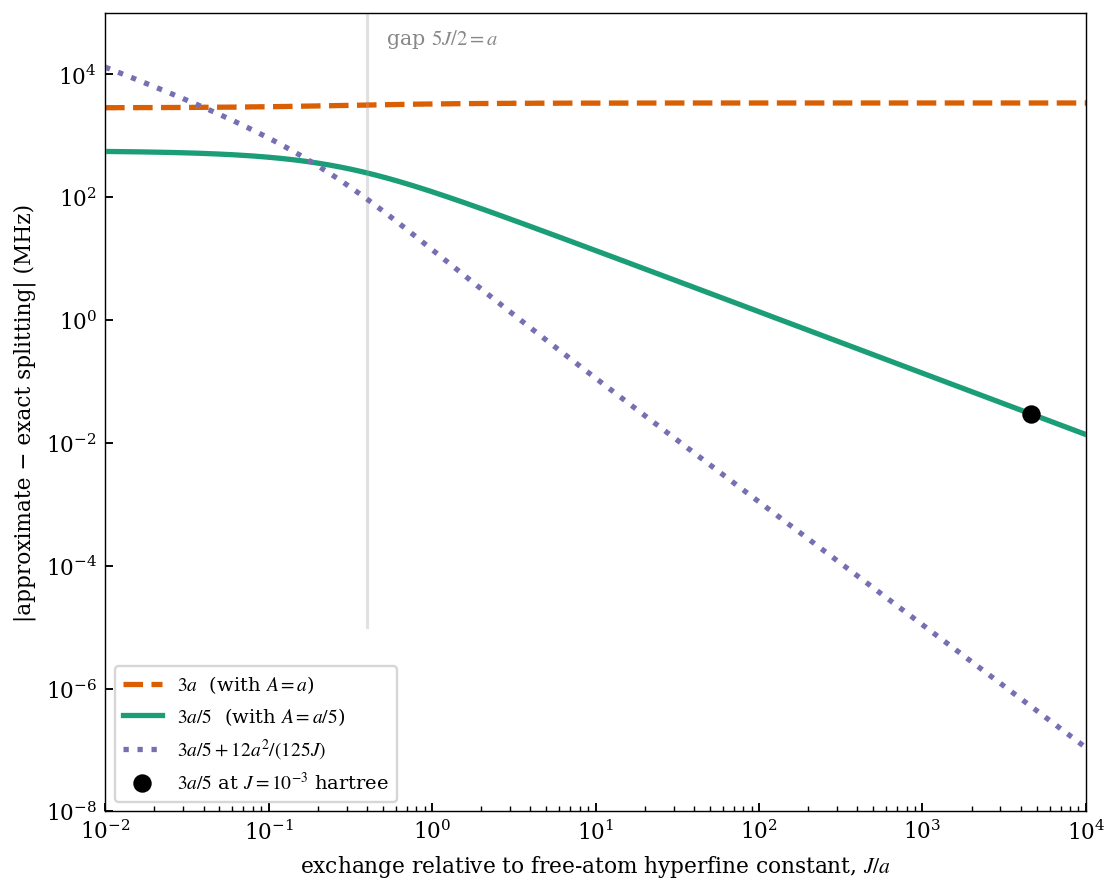

Start with the error you can tolerate, then read off which formula achieves it. Say you need the splitting to within 1 MHz. Follow the horizontal level $10^0$ from left to right. It meets the dotted curve first and the teal one much later, and those two values of $J/a$ are your decision points:

- **Left of both:** neither formula is good enough, so diagonalise the full matrix.
- **Between them:** use $3a/5+12a^2/(125J)$.
- **Right of both:** $3a/5$ will do.

The curves belong to a model: five electron spins, every pair coupled by ferromagnetic exchange $J$, with one proton coupled to one of the spins by the free-atom hyperfine constant $a=1423$ MHz. The target is the zero-field hyperfine splitting of the state with total electron spin $S=5/2$. "Exact" means exact for this model.

There are two settings, and they do different jobs.

**The exchange $J$** sets the gap, $5J/2$, to the states that the hyperfine coupling mixes in. Perturbation theory expands in $a/J$. On the right, follow each curve over one decade of $J/a$: teal drops by one decade, dotted by two. That is the signature of first omitted terms proportional to $1/J$ and $1/J^2$.

**The order** sets where you stop. The extra term pays off as long as it is less than twice the error it is meant to remove; any larger, and it overshoots by more than it repairs. Find where dotted and teal cross: to the left of that point, the "correction" makes the answer worse. It grows as $1/J$ without limit, while the true splitting merely approaches $a$ as the exchange vanishes.

Don't use the grey line, where the gap equals $a$, as a safety threshold. The corrected formula is still wrong by about 100 MHz there.

For the first-order formula, you can estimate the error without an exact answer by calculating the first term you left out:

$$\frac{12a^2}{125J}=\frac{0.096\times1423\ \text{MHz}}{J/a}\approx\frac{137\ \text{MHz}}{J/a}.$$

For $J=10^{-3}$ hartree, a round illustrative value, $J/a\approx4600$, which gives 0.03 MHz. Compare that with the height of the black dot.

The orange curve is a useful diagnostic for your own work. It stays almost level however large $J$ becomes, so its error can't come from cutting off the expansion. The fault is in the input: it uses $A=a$ for the constant multiplying the *total* electron spin, although the spin next to the proton carries only one fifth of that total. Its plateau is simply $3a-3a/5=12a/5$. If your error refuses to shrink as the gap grows, check the leading term before adding higher orders.

For another system, keep the procedure but recalculate the coefficients: $3/5$ and $12/125$ are specific to this model.